Tunnel rate from the frequency shift and damping of a scanning probe

1. Model and conventions

A metal nanocrystal lies on a tunnel oxide above a metal electrode. The tip of a cantilever oscillates above it at constant tip bias. Electrons tunnel between nanocrystal and electrode, and none tunnel to the tip. When the tip moves, it changes the energy for adding an electron. The charge follows with a delay, and its force acts back on the tip. This back-action shifts the resonance and adds damping. Together the two effects give the tunnel rate.

The nanocrystal has two charge states: n = 0, and n = 1 with one extra electron. The quantity E(x) is the free energy needed to bring that electron from the electrode's Fermi level onto the nanocrystal with the tip at height x. It includes the work done by the voltage sources. Let u be the displacement of the tip from its mean position, positive away from the surface. To first order,

E = E₀ + a u, with a = dE/dx.

The free energy of the state n contains the term nE, so the charge-dependent force on the tip is

F = −n dE/dx = −a n. (1)

The electron enters at the rate r_in when n = 0 and leaves at the rate r_out when n = 1. The electrode is in equilibrium at temperature T, so detailed balance gives r_in/r_out = exp(−E/k_BT). Define the total rate and the equilibrium occupation:

G = r_in + r_out
f = r_in/G = 1/(exp(E/k_BT) + 1). (2)

No further degeneracy factor appears in (2), because E is a free energy.

The cantilever has spring constant k, effective mass m and angular resonance frequency ω₀ = √(k/m) when the charge is frozen. The shift δω is the new angular frequency minus ω₀. The added damping rate g is defined by a force −m g du/dt. It describes the decay of energy as exp(−gt) and of amplitude as exp(−gt/2).

The coupling enters through one stiffness:

X = a² f(1 − f)/(k_BT). (3)

The result to be derived is

δω = −(ω₀/2k) X G²/(G² + ω₀²), (4)
g = (ω₀²/k) X G/(G² + ω₀²), (5)
G = −2ω₀ δω/g. (6)

Equation (6) is (4) divided by (5) and solved for G. Both X and k cancel.

2. Route A: rate equation and force balance

This route follows the mean charge while the tip is kept oscillating at constant amplitude.

Step A1: linearise the kinetics. Let N be the mean of n. Gain minus loss gives

dN/dt = r_in(1 − N) − r_out N = −G(E)[N − f(E)]. (7)

At rest N = f(E₀). Write N = f(E₀) + δn and keep first-order terms. A change of G with energy would multiply N − f, which is zero at rest, so it drops out. The change of f remains. From (2),

df/dE = −f(1 − f)/(k_BT). (8)

With E = E₀ + a u this gives

dδn/dt = −G[δn + (a f(1 − f)/k_BT) u]. (9)

Here G and f are taken at E₀.

Step A2: solve for a steady oscillation. Let u = A cos ωt and b = a f(1 − f)/(k_BT). Try δn = P cos ωt + Q sin ωt in (9). The sine terms give −ωP = −GQ, so Q = ωP/G. The cosine terms give ωQ = −GP − GbA. Together,

P = −bA G²/(G² + ω²)
Q = −bA Gω/(G² + ω²). (10)

Step A3: find the force. By (1) the oscillating force is −a δn, and ab = X. Therefore

δF = X A [G² cos ωt + Gω sin ωt]/(G² + ω²). (11)

Now A cos ωt = u and A sin ωt = −(1/ω) du/dt, so

δF = [X G²/(G² + ω²)] u − [X G/(G² + ω²)] du/dt. (12)

The first term pushes the tip further along its displacement and so lowers the stiffness. The second opposes the velocity and so damps the motion.

Step A4: balance the forces. Let the cantilever have an intrinsic damping rate g₀, and let the drive force be in phase with the velocity. Then

m d²u/dt² + m g₀ du/dt + k u = δF + F_drive.

The terms in phase with u give

mω² = k − X G²/(G² + ω²). (13)

For X ≪ k, replace ω by ω₀ in the last term. With ω² − ω₀² ≈ 2ω₀ δω and m = k/ω₀², equation (13) becomes (4).

The terms in phase with du/dt show that the drive must supply m(g₀ + g) du/dt, where m g = X G/(G² + ω₀²). Inserting m = k/ω₀² gives (5).

Step A5: check the damping by the work. The work of δF on the tip over one period is the integral of δF du. The cosine part of (11) contributes zero and the sine part gives

W = −π X A² Gω₀/(G² + ω₀²). (14)

The stored energy is kA²/2, and there are ω₀/2π periods per unit time. The fractional energy loss per unit time is (ω₀/2π)|W|/(kA²/2), which is again (5).

3. Route B: equilibrium fluctuations and free decay

This route starts from the random charge jumps with the tip at rest. It obtains the response from their correlation, and then finds the complex frequency of a freely ringing cantilever.

Step B1: correlate the jumps. Hold the tip at u = 0. Imagine that in each short time dt the charge state is redrawn with probability G dt, and that a redraw gives n = 1 with probability f and n = 0 with probability 1 − f. A nanocrystal with n = 0 then changes state at the rate Gf = r_in, and one with n = 1 at the rate G(1 − f) = r_out. The redraws therefore reproduce the jump process.

The probability of no redraw during a time t is exp(−Gt). In that case n(t) = n(0). After at least one redraw, n(t) is independent of n(0) and has the mean f. The variance of a variable that equals 1 with probability f and 0 otherwise is f(1 − f). Hence

C(t) = ⟨[n(0) − f][n(t) − f]⟩ = f(1 − f) exp(−Gt). (15)

Step B2: turn the correlation into a response. Hold the tip at a small displacement d until t = 0, long enough for equilibrium, and then put it at u = 0. Just before the step, the Gibbs weight of state n is proportional to exp[−n(E₀ + ad)/k_BT]. To first order in d, the normalised probability is

p_d(n) = p₀(n)[1 − (ad/k_BT)(n − f)]. (16)

After the step, the charge evolves with the tip at u = 0. Averaging n(t) − f over the starting states with the weights (16) gives

⟨n(t)⟩ − f = −(ad/k_BT) C(t). (17)

This is the classical fluctuation-dissipation relation for the charge.

Step B3: build up an arbitrary motion. The step in (17) changed u by −d. A step du therefore leaves the charge displaced from its new equilibrium by (a/k_BT)C(t) du after a time t. The equilibrium occupation itself changes by −(a/k_BT)C(0)u. To first order the steps add, so for a tip at rest in the distant past

δn(t) = −(a/k_BT)[C(0)u(t) − ∫ C(t − s)(du/ds) ds], (18)

with s running from −∞ to t. Multiplying by −a and using (15) gives

δF(t) = X[u(t) − z(t)], (19)
z(t) = ∫ exp[−G(t − s)](du/ds) ds.

The variable z is the part of the displacement that the charge has not yet followed. Differentiating its definition gives

dz/dt = du/dt − G z. (20)

Step B4: find the free modes. Without intrinsic damping or drive, m d²u/dt² + k u = X(u − z). Let u and z vary as exp(σt). From (20), z = σu/(σ + G). Hence

mσ² + k = X G/(σ + G). (21)

For X = 0 the cantilever mode is σ = iω₀. Put σ = iω₀ + δσ and keep terms of first order in X:

2m iω₀ δσ = X G/(G + iω₀).

Multiplying numerator and denominator by G − iω₀ gives

δσ = −X G/[2m(G² + ω₀²)] − i X G²/[2mω₀(G² + ω₀²)]. (22)

The real part is −g/2, since the amplitude decays as exp(−gt/2). The imaginary part is δω. With m = k/ω₀² these are (5) and (4).

If a weak intrinsic damping g₀ is counted as first order too, the left side of (21) gains m g₀σ. The shift δσ then gains −g₀/2, so g remains the added rate.

Step B5: check against the full cubic. Let ε = X/k and ρ = G/ω₀, and measure σ in units of ω₀. Equation (21) becomes

(σ² + 1)(σ + ρ) = ερ. (23)

Write its real root as σ = −ρ + εy. Then y solves

y[(ρ − εy)² + 1] = ρ. (24)

The three roots of (23) add up to −ρ. The complex pair therefore has the real part −εy/2, and the damping rate is g = ω₀εy without expansion in ε. The product of the roots is −ρ(1 − ε), which fixes the squared modulus of the pair as ρ(1 − ε)/(ρ − εy). Subtracting (εy/2)² and taking the root gives the frequency in units of ω₀. Section 5 compares these values with the first-order formulas.

4. What each route assumes

Both routes assume:

• Two charge states and random jumps whose rates depend on the present state and tip position, with no memory of earlier jumps.
• An electrode in equilibrium at temperature T, with ħG ≪ k_BT so that (2) holds without lifetime broadening.
• A classical tip with small energy modulation, |a|A ≪ k_BT.
• Weak back-action, X ≪ k, and an energy E linear in u.

Route A further assumes a steady oscillation kept up by a drive in phase with the velocity. It uses the rates at the moving tip position, and detailed balance supplies the slope (8). It needs no statement about fluctuations.

Route B further assumes that the charge starts from Gibbs equilibrium and that small responses add. It uses jump rates at one tip position. The Gibbs weights supply the response to motion, so it needs no rate equation with a moving level. Its cantilever rings freely.

The premise of linear E can be relaxed. Let E = E₀ + a u + c u²/2. The force is then −n(a + c u), and its first-order part gains −f c u. This adds f c to the stiffness and

δω_c = (ω₀/2k) f c (25)

to the shift, but nothing to the damping. Equation (6) therefore needs the total shift minus (25). If a sweep of E₀ leaves c unchanged, the shift has two plateaus, at f = 0 and f = 1, where X vanishes. At E₀ = 0, where f = 1/2, the value to subtract is the midpoint of these plateaus.

5. A model calculation

Take T = 77 K and E₀ = 0. The model has an assumed resonance ω₀/2π = 150000 Hz, an assumed spring constant k = 5 N/m, an assumed coupling a = 2 meV/nm and an assumed total rate G = 2 × 10⁶ s⁻¹. The amplitude is A = 0.5 nm.

With f = 1/2, equation (3) gives X = a²/(4k_BT) = 2.41 × 10⁻⁵ N/m, so that X/k = 4.83 × 10⁻⁶. The other two small ratios are |a|A/(k_BT) = 0.151 and ħG/(k_BT) = 1.98 × 10⁻⁷.

Equations (4), (5) and (14) then give:

• frequency shift δω/2π = −0.296 Hz
• added damping rate g = 1.76 s⁻¹
• energy lost per period |W| = 0.0456 meV

The cubic (23) gives δω/2π = −0.296 Hz and g = 1.76 s⁻¹. Inserted in (6), these values return G = 2.00 × 10⁶ s⁻¹, the rate put into the model.

To see how the signals depend on the rate, define S = ω₀X/k. Then

δω = −(S/2) ρ²/(1 + ρ²)
g = S ρ/(1 + ρ²). (26)

For the same X, three rates give:

• G = ω₀/4: δω/2π = −0.0213 Hz, g = 1.07 s⁻¹
• G = ω₀: δω/2π = −0.181 Hz, g = 2.28 s⁻¹
• G = 4ω₀: δω/2π = −0.341 Hz, g = 1.07 s⁻¹

The first and third rates give the same damping. Equation (26) shows why: ρ/(1 + ρ²) is unchanged when ρ is replaced by 1/ρ. Damping alone therefore leaves two candidate rates, and the shift selects one.

The damping is greatest at G = ω₀. This follows from ρ/(1 + ρ²) = 1/(ρ + 1/ρ), because ρ + 1/ρ is smallest at ρ = 1. There δω = −g/2. For G ≫ ω₀ the charge follows the tip and the shift tends to −S/2, while the damping falls as 1/G. For G ≪ ω₀ the charge is nearly frozen: the damping falls as G and the shift as G².

The damping rate g rises and falls symmetrically about G = ω₀ on a logarithmic axis, whereas the shift δω goes steadily from near zero to a negative plateau. Both are plotted against G from equations (4) and (5), with T = 77 K, E₀ = 0, ω₀/2π = 150000 Hz, k = 5 N/m and a = 2 meV/nm held fixed. Two rates on opposite sides of the peak can share one value of g, but their shifts differ.

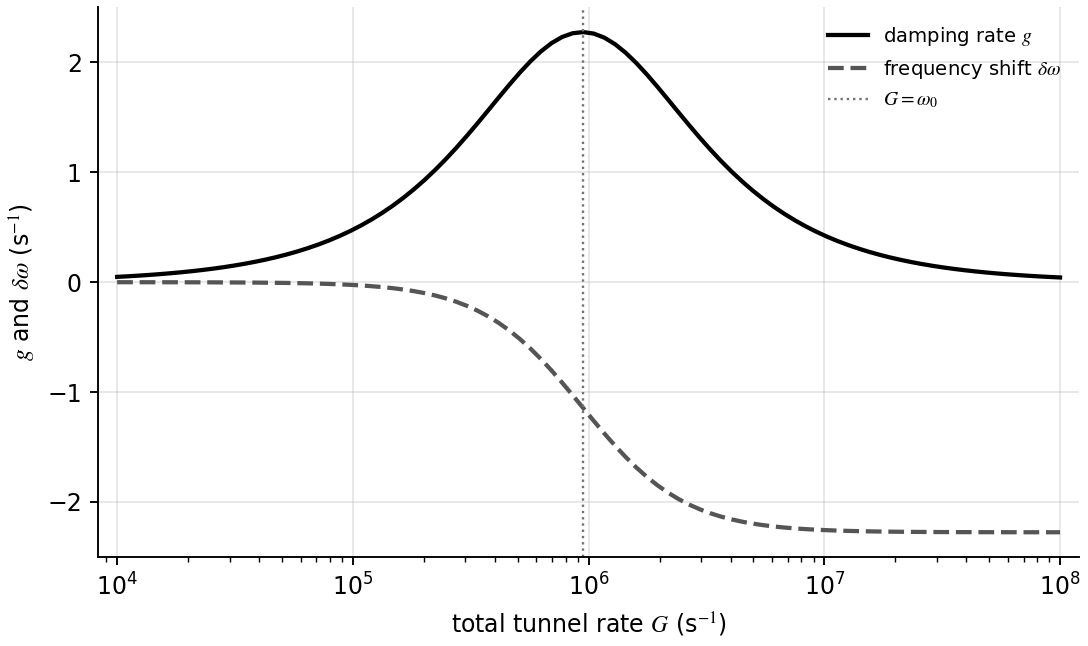

6. From readings to tunnel resistance

For a metal nanocrystal, G yields the tunnel resistance R_T. Assume that both metals have dense levels on the scale of k_BT, and that the tunnel coupling and the densities of states are constant over the energies involved. Let h(y) = 1/(exp(y/k_BT) + 1), with y measured from the electrode's Fermi level. An electron needs a filled state in the electrode and an empty one on the nanocrystal, so

r_in = (1/e²R_T) ∫ h(y)[1 − h(y − E)] dy. (27)

The integrand equals [h(y − E) − h(y)]/(exp(E/k_BT) − 1). The difference of the two shifted Fermi functions integrates to E. Hence

r_in = (1/e²R_T) E/(exp(E/k_BT) − 1). (28)

Detailed balance gives r_out = r_in exp(E/k_BT), and the sum is

G = (E/e²R_T) coth(E/2k_BT). (29)

This rate depends on E, which step A1 allows for small motion. At E = 0 the limit is G = 2k_BT/(e²R_T), so

R_T = 2k_BT/(e²G). (30)

Consider made-up readings at E₀ = 0 with the same cantilever and temperature. After subtraction of (25), the shift is δω/2π = −0.3 Hz. The damping rate exceeds its value without tunnelling by g = 1.8 s⁻¹. The evaluation has three steps.

First, convert the shift to angular frequency: δω = −1.88 s⁻¹. Equation (6) then gives G = 1.97 × 10⁶ s⁻¹. This step uses neither k nor a.

Second, equation (30) gives R_T = 4.20 × 10¹⁰ Ω.

Third, find the coupling. Equation (6) gives ω₀/G = −g/(2δω). Inserting this in (4) and solving for X,

X = −(2k/ω₀)(δω² + g²/4)/δω. (31)

The readings give X = 2.46 × 10⁻⁵ N/m. With f = 1/2, equation (3) gives |a| = √(4k_BT X) = 2.02 meV/nm. This last step does need k and T. The sign of a stays open, because both signals contain a².

7. Larger amplitudes

For one class of systems, (6) does not need |a|A ≪ k_BT. Suppose that G is independent of E, as for a single level without spin or orbital degeneracy, coupled to an electrode with constant tunnel coupling and density of states. There r_in = Γf(E) and r_out = Γ[1 − f(E)] with a constant Γ, so that G = Γ. Equation (7) is then linear in N for any given f(E(t)).

With u = A cos ωt, the function f(E₀ + aA cos ωt) is even in time. Its component at the frequency ω is therefore a pure cosine, f₁ cos ωt, with

f₁ = (1/π) ∫ f(E₀ + aA cos θ) cos θ dθ, (32)

where θ runs from 0 to 2π. In step A2, −bA is replaced by f₁. The force component at ω then has the form (11), with X replaced by

X_A = −a f₁/A. (33)

For weak back-action the motion remains nearly sinusoidal, and this force component sets shift and damping. Both contain the same X_A, so their ratio still gives (6).

At E₀ = 0 the first correction follows from f = 1/2 − q/4 + q³/48 with q = (aA/k_BT) cos θ. The component of cos³θ along cos θ is 3/4, so

X_A/X = 1 − (aA/k_BT)²/16 (34)

to second order in A. For the amplitude and coupling of Section 5, integrating (32) numerically gives X_A/X = 0.99858.

For a metal nanocrystal, G varies with E according to (29). The argument of this section then does not apply, and (6) rests on the small-amplitude derivations of Sections 2 and 3.